# Spin relaxation in a narrow diffusive wire: two routes

**Goal.** Electrons in an AlGaN/GaN channel form a two-dimensional gas with a Rashba-type splitting. A wire of width $W$ runs along $x$ and occupies $-W/2<y<W/2$. With

$$Q=\frac{2m\alpha}{\hbar^2},\qquad QW\ll1,$$

you will derive, to leading order in $QW$,

$$\Gamma_{\rm uniform}=\frac{DQ^4W^2}{12},\qquad \Gamma_{\rm helix}=\frac{DQ^4W^2}{24}.$$

The first rate belongs to a uniform spin along $\hat y$, the spin-orbit axis for motion along the wire. The second belongs to a spin helix of wavevector $Q$ in the $xz$ plane.

## Conventions and common premises

The Hamiltonian inside the wire is

$$H=\frac{\hbar^2k^2}{2m}+\alpha(k_y\sigma_x-k_x\sigma_y),\qquad \alpha>0 .$$

The vector $\mathbf s$ denotes spin polarisation, and hats denote unit vectors. Both routes use these premises:

- The electrons move semiclassically at one speed $v$, with $\mathbf v=\hbar\mathbf k/m$. This requires $\alpha/\hbar\ll v$.
- Scattering is elastic, isotropic and spin-independent, with time $\tau$ and mean free path $\ell=v\tau$.
- The lengths are ordered as $k_F^{-1}\ll\ell\ll W\ll Q^{-1}$, where $k_F$ is the Fermi wavenumber.
- The edges reflect electrons without changing their spin.

The commutator of $H$ with $\boldsymbol\sigma$ gives the precession law

$$\dot{\mathbf s}=\boldsymbol\Omega\times\mathbf s,\qquad \boldsymbol\Omega=\frac{2\alpha}{\hbar}(k_y,-k_x,0)=Q(v_y,-v_x,0).$$

**Predict:** the precession rate is proportional to velocity. What then fixes the total rotation of a spin, the duration of its journey or its path?

The path does. Multiplying by $dt$ removes time:

$$d\mathbf s=Q(dy\,\hat x-dx\,\hat y)\times\mathbf s. \qquad (1)$$

## Route 1: gauge transformation and random paths

### Step 1. Remove the transverse rotation

A displacement $dy$ rotates the spin about $\hat x$. Define a new spin vector $\mathbf u$ by undoing this rotation:

$$\mathbf s=e^{Qy\,\hat x\times}\,\mathbf u .$$

The exponential rotates a vector about $\hat x$ through the angle $Qy$. On spinors the same transformation is the SU(2) matrix $e^{-iQy\sigma_x/2}$.

**Predict:** rotations about different axes do not commute. What happens to the term with $dx$?

Its axis becomes dependent on $y$. Substitution into (1) gives

$$d\mathbf u=-Q\,dx\,(\cos Qy\,\hat y-\sin Qy\,\hat z)\times\mathbf u .$$

Expansion in $Qy$ gives

$$d\mathbf u=-Q\,dx\,\hat y\times\mathbf u+Q^2y\,dx\,\hat z\times\mathbf u+\dots \qquad (2)$$

The second term is the residual field: a rotation about $\hat z$ by $Q^2y$ per unit length travelled along $x$.

### Step 2. Remove the regular rotation along the wire

The first term in (2) has a fixed axis. Set

$$\mathbf u=e^{-Qx\,\hat y\times}\,\mathbf w .$$

The remaining equation is

$$d\mathbf w=Q^2y\,dx\,\mathbf e(x)\times\mathbf w,\qquad \mathbf e(x)=\hat z\cos Qx+\hat x\sin Qx. \qquad (3)$$

Two constant choices of $\mathbf w$ give the uniform spin and the helix near the wire axis:

- $\mathbf w=\hat y$ gives the uniform spin $\mathbf s=\hat y$.
- $\mathbf w=\hat z$ gives the helix $\mathbf s=\hat z\cos Qx-\hat x\sin Qx$.

Away from the axis the first rotation tilts these patterns by $Qy$. Averaging over the width changes their amplitudes by relative order $(QW)^2$.

### Step 3. Find the variance of the residual angle

Take a time step $\Delta t$ with

$$W^2/D\ll\Delta t\ll 1/(DQ^2).$$

Here $D=v^2\tau/2$. During this step an electron samples the full width, while $\mathbf e(x)$ stays nearly fixed. The accumulated angle is

$$\varphi=Q^2\int y\,dx .$$

**Predict:** are left-going and right-going steps equally likely at each $y$, and what does this imply for $\langle\varphi\rangle$?

They are, so $\langle\varphi\rangle=0$. In the diffusion limit, $x$ and $y$ are independent Brownian motions, the second with reflecting edges. Since $\ell\ll W$, the coordinate $y$ barely changes while $v_x$ remains correlated. The variance is therefore the mean of $y^2$ times the variance of the displacement along $x$:

$$\langle\varphi^2\rangle=Q^4\langle y^2\rangle\,2D\Delta t,\qquad \langle y^2\rangle=\frac1W\int_{-W/2}^{W/2}y^2dy=\frac{W^2}{12}. \qquad (4)$$

### Step 4. Average the rotation

A small rotation through $\varphi$ about $\mathbf e$ changes $\mathbf w$ by $\varphi\,\mathbf e\times\mathbf w+\tfrac12\varphi^2\,\mathbf e\times(\mathbf e\times\mathbf w)$. Averaging and using (4) gives

$$\frac{d\langle\mathbf w\rangle}{dt}=\frac{DQ^4W^2}{12}\,\big\langle\mathbf e\times(\mathbf e\times\mathbf w)\big\rangle . \qquad (5)$$

**Uniform spin.** The axis $\mathbf e(x)$ is perpendicular to $\hat y$ at every $x$. Hence $\mathbf e\times(\mathbf e\times\hat y)=-\hat y$, and (5) gives

$$\Gamma_{\rm uniform}=\frac{DQ^4W^2}{12}.$$

**Predict:** for the helix, $\mathbf w$ lies in the plane in which $\mathbf e(x)$ turns. Will its rate be larger, equal or smaller?

A rotation does not change the component of $\mathbf w$ parallel to its axis. For $\mathbf w=\hat z$,

$$\mathbf e\times(\mathbf e\times\hat z)=-\hat z\sin^2Qx+\hat x\sin Qx\cos Qx .$$

Over one period along $x$ this averages to $-\hat z/2$. The part that varies as $2Qx$ diffuses away at the rate $4DQ^2$, so its amplitude stays of relative order $(QW)^2$. The helix therefore decays at half the uniform rate:

$$\Gamma_{\rm helix}=\frac{DQ^4W^2}{24}.$$

### Step 5. Check the omitted terms

The next term in (2) is $\tfrac12Q^3y^2\,dx\,\hat y\times\mathbf u$. It produces angles of variance of order $Q^6W^4D\Delta t$, hence a rate of order $DQ^6W^4$.

The slow turning of $\mathbf e(x)$ within a step adds a drift of order $DQ^3y$. This drift is odd in $y$ and averages to zero at first order. Its square, multiplied by the transverse correlation time $W^2/D$, again gives $DQ^6W^4$. Both contributions are smaller than the retained rates by a factor of order $(QW)^2$.

## Route 2: spin currents in the laboratory frame

This route uses no gauge transformation and no path average. It finds the decaying modes of a boundary-value problem.

### Step 1. Obtain the diffusion equation

Let $\mathbf s_{\mathbf v}$ be the spin density of electrons with velocity $\mathbf v$, and let $\mathbf s$ now be its average over directions. The kinetic equation is

$$\partial_t\mathbf s_{\mathbf v}+\mathbf v\cdot\nabla\mathbf s_{\mathbf v}-\boldsymbol\Omega\times\mathbf s_{\mathbf v}=-\frac{\mathbf s_{\mathbf v}-\mathbf s}{\tau}.$$

Because $\boldsymbol\Omega$ is linear in velocity, it joins the gradient in the operators

$$\mathcal D_x=\partial_x+Q\,\hat y\times,\qquad \mathcal D_y=\partial_y-Q\,\hat x\times .$$

For variations slow on the scales $\tau$ and $\ell$, the first-order solution is $\mathbf s_{\mathbf v}=\mathbf s-\tau\,\mathbf v\cdot\mathcal D\,\mathbf s$. Insert it into the direction-averaged equation and use $\langle v_iv_j\rangle\tau=D\delta_{ij}$:

$$\partial_t\mathbf s=D(\mathcal D_x^2+\mathcal D_y^2)\mathbf s. \qquad (6)$$

The spin current across the wire is $-D\mathcal D_y\mathbf s$. Spin-conserving edges therefore require $\mathcal D_y\mathbf s=0$ at $y=\pm W/2$.

**Predict:** what does (6) give for a uniform spin along $\hat y$ in an unbounded sheet?

The $\hat x\times$ rotation acts twice and gives the rate $DQ^2$. This is the reference for the suppression in the wire.

### Step 2. Write the equations for one mode

Let $\eta=Qy$ and $\varepsilon=QW$, and let a prime denote $d/d\eta$. Take a mode proportional to $e^{i\kappa Qx}$ that decays at the rate $\Lambda DQ^2$. Define the scaled quantity $\mathbf F=\mathcal D_y\mathbf s/Q$:

$$F_x=s_x',\qquad F_y=s_y'+s_z,\qquad F_z=s_z'-s_y .$$

Equation (6) becomes

$$\begin{aligned}
F_x'-(1+\kappa^2)s_x+2i\kappa s_z&=-\Lambda s_x,\\
F_y'+F_z-\kappa^2s_y&=-\Lambda s_y,\\
F_z'-F_y-(1+\kappa^2)s_z-2i\kappa s_x&=-\Lambda s_z,
\end{aligned}\qquad (7)$$

with $\mathbf F=0$ at $\eta=\pm\varepsilon/2$. Angle brackets now denote averages over the width.

### Step 3. Solve for the uniform spin

Set $\kappa=0$ and $s_x=0$. Choose $s_y$ even and $s_z$ odd, with $\langle s_y\rangle=1$. Averaging the second line of (7) removes $F_y'$ through the edge condition:

$$\Lambda=-\langle F_z\rangle. \qquad (8)$$

**Predict:** the edges block the current $F_z$. Which transverse profile of $s_z$ makes it vanish at lowest order?

With $s_y\simeq1$, the condition $s_z'-s_y\simeq0$ gives $s_z\simeq\eta$. Seek a solution with $\Lambda$ and $F_z$ of order $\varepsilon^2$. The second line then makes $F_y$ of order $\varepsilon^3$, and the third line reduces to $F_z'=\eta$. With both edge conditions,

$$F_z=\frac12\left(\eta^2-\frac{\varepsilon^2}{4}\right),\qquad \langle F_z\rangle=-\frac{\varepsilon^2}{12}.$$

This agrees with the assumed orders. Equation (8) gives $\Lambda=\varepsilon^2/12$, hence

$$\Gamma_{\rm uniform}=\Lambda DQ^2=\frac{DQ^4W^2}{12}.$$

### Step 4. Solve for the helix

Set $\kappa=1$. At lowest order the first and third lines of (7) are satisfied by constants $s_z=1$ and $s_x=i$. The real part of this mode is the helix $\hat z\cos Qx-\hat x\sin Qx$.

Multiply the first line by $-i$, add the third line, and average over the width. The terms with $s_x$ and $s_z$ on the left cancel, and the edge conditions remove $F_x'$ and $F_z'$. What remains is

$$\langle F_y\rangle=\Lambda\langle s_z-is_x\rangle\simeq2\Lambda. \qquad (9)$$

**Predict:** which spin component must now tilt across the wire?

Vanishing $F_y$ at lowest order requires $s_y=-\eta$. The second line of (7) then reads $F_y'=-\eta$ at leading order, because $F_z$ is of order $\varepsilon^3$. The edge conditions give

$$F_y=\frac12\left(\frac{\varepsilon^2}{4}-\eta^2\right),\qquad \langle F_y\rangle=\frac{\varepsilon^2}{12}.$$

From (9), $\Lambda=\varepsilon^2/24$, and

$$\Gamma_{\rm helix}=\frac{DQ^4W^2}{24}.$$

## Put numbers into a model wire

Consider a model AlGaN/GaN wire with one spin-degenerate subband. All its input parameters are assumed: effective mass 0.2 $m_e$, Rashba coefficient 0.6 meV nm, sheet density 5 × 10¹² cm$^{-2}$, scattering time 0.05 ps and width 100 nm. The Fermi wavenumber is $k_F=\sqrt{2\pi n}$, where $n$ is the sheet density, and $v=\hbar k_F/m$.

| Quantity | Value in the model |
|---|---|
| $\ell$ | 16.2 nm |
| $1/Q$ | 317 nm |
| $QW$ | 0.315 |
| $D$ | 26.3 cm$^2$/s |
| Sheet lifetime along $\hat y$, $1/(DQ^2)$ | 38.3 ps |
| Wire lifetime, uniform spin | 4.63 ns |
| Wire lifetime, helix | 9.27 ns |

The parameters satisfy $k_F^{-1}<\ell/5$, $\ell<W/5$ and $W<1/(3Q)$.

**Check the expansion at this width.** Multiply (7) by the conjugate mode and integrate by parts. For the uniform case, $\Lambda$ is the stationary value of

$$\frac{\langle(s_y'+s_z)^2+(s_z'-s_y)^2+s_z^2\rangle}{\langle s_y^2+s_z^2\rangle}.$$

For the helix, write $s_x=ia$ with real $a$. The quotient becomes

$$\frac{\langle a'^2+(s_y'+s_z)^2+(s_z'-s_y)^2+s_y^2+2(a-s_z)^2\rangle}{\langle a^2+s_y^2+s_z^2\rangle}.$$

Minimise each quotient over polynomials of degree up to three with the parities used above:

| Mode | $\Lambda$ from the formula | $\Lambda$ from minimisation |
|---|---|---|
| Uniform | 0.008267 | 0.008146 |
| Helix | 0.004133 | 0.004099 |

## Test yourself

**1.** You halve the width and keep $D$ and $Q$ fixed. What happens to the two lifetimes?

*Answer.* Both rates scale as $W^2$, so both lifetimes become four times as long.

**2.** Reverse the handedness of the helix, so that $\mathbf s=\hat z\cos Qx+\hat x\sin Qx$. What is its leading rate?

*Answer.* Now $s_x=-i$ when $s_z=1$ and $\kappa=1$. The first and third lines of (7) give $\Lambda=4$, so the rate is $4DQ^2$. The narrow width suppresses relaxation for the helix whose rotation matches the precession along the wire.

## What each route assumes

**Route 1** assumes the path rule (1), independent Brownian motion along and across the wire, and reflecting edges that preserve spin. It also uses the separation of the times $W^2/D$, $1/(DQ^2)$ and $1/(DQ^4W^2)$, which follows from $QW\ll1$. The factor $1/12$ comes from the variance of $y$, and the further factor $1/2$ comes from the turning axis $\mathbf e(x)$.

**Route 2** assumes the relaxation-time kinetic equation, spin patterns that vary slowly over $\ell$, and zero spin current through the edges. It then expands the mode in $QW$. The factor $1/12$ comes from the averaged parabolic current profile, and the further factor $1/2$ comes from the two equal spin components of the helix.

Both routes share the linear Rashba-type splitting, the semiclassical motion, the spin-independent scattering and the ordering $k_F^{-1}\ll\ell\ll W\ll Q^{-1}$. Under these premises, confinement multiplies the sheet rate $DQ^2$ by $(QW)^2/12$ for the uniform spin along $\hat y$, while the matched helix decays at half that wire rate.

Compared with the rates from minimisation over polynomials of degree up to three, the leading-order formulas are too high for both modes, and the gap widens as the wire gets wider. The plot shows $\Lambda$, the decay rate in units of $DQ^2$, against $W$, with the mass fixed at 0.2 $m_e$ and the Rashba coefficient at 0.6 meV nm. The vertical line marks $QW=1$, at a width of 317 nm.

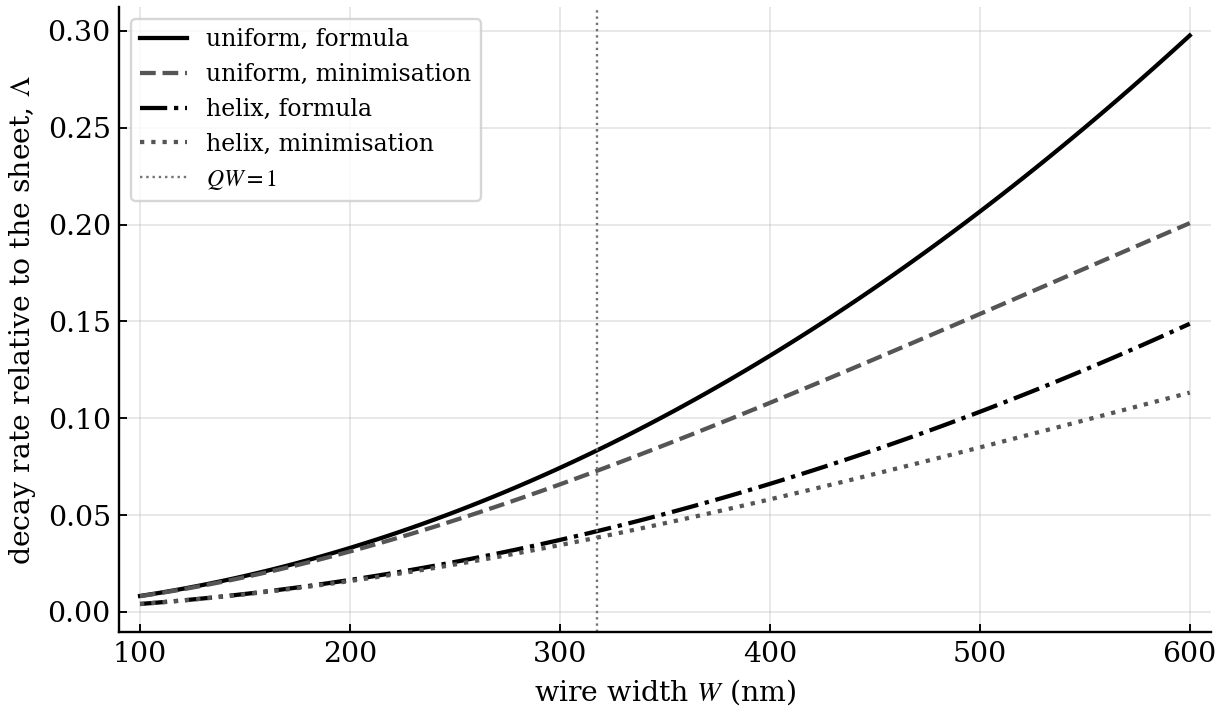

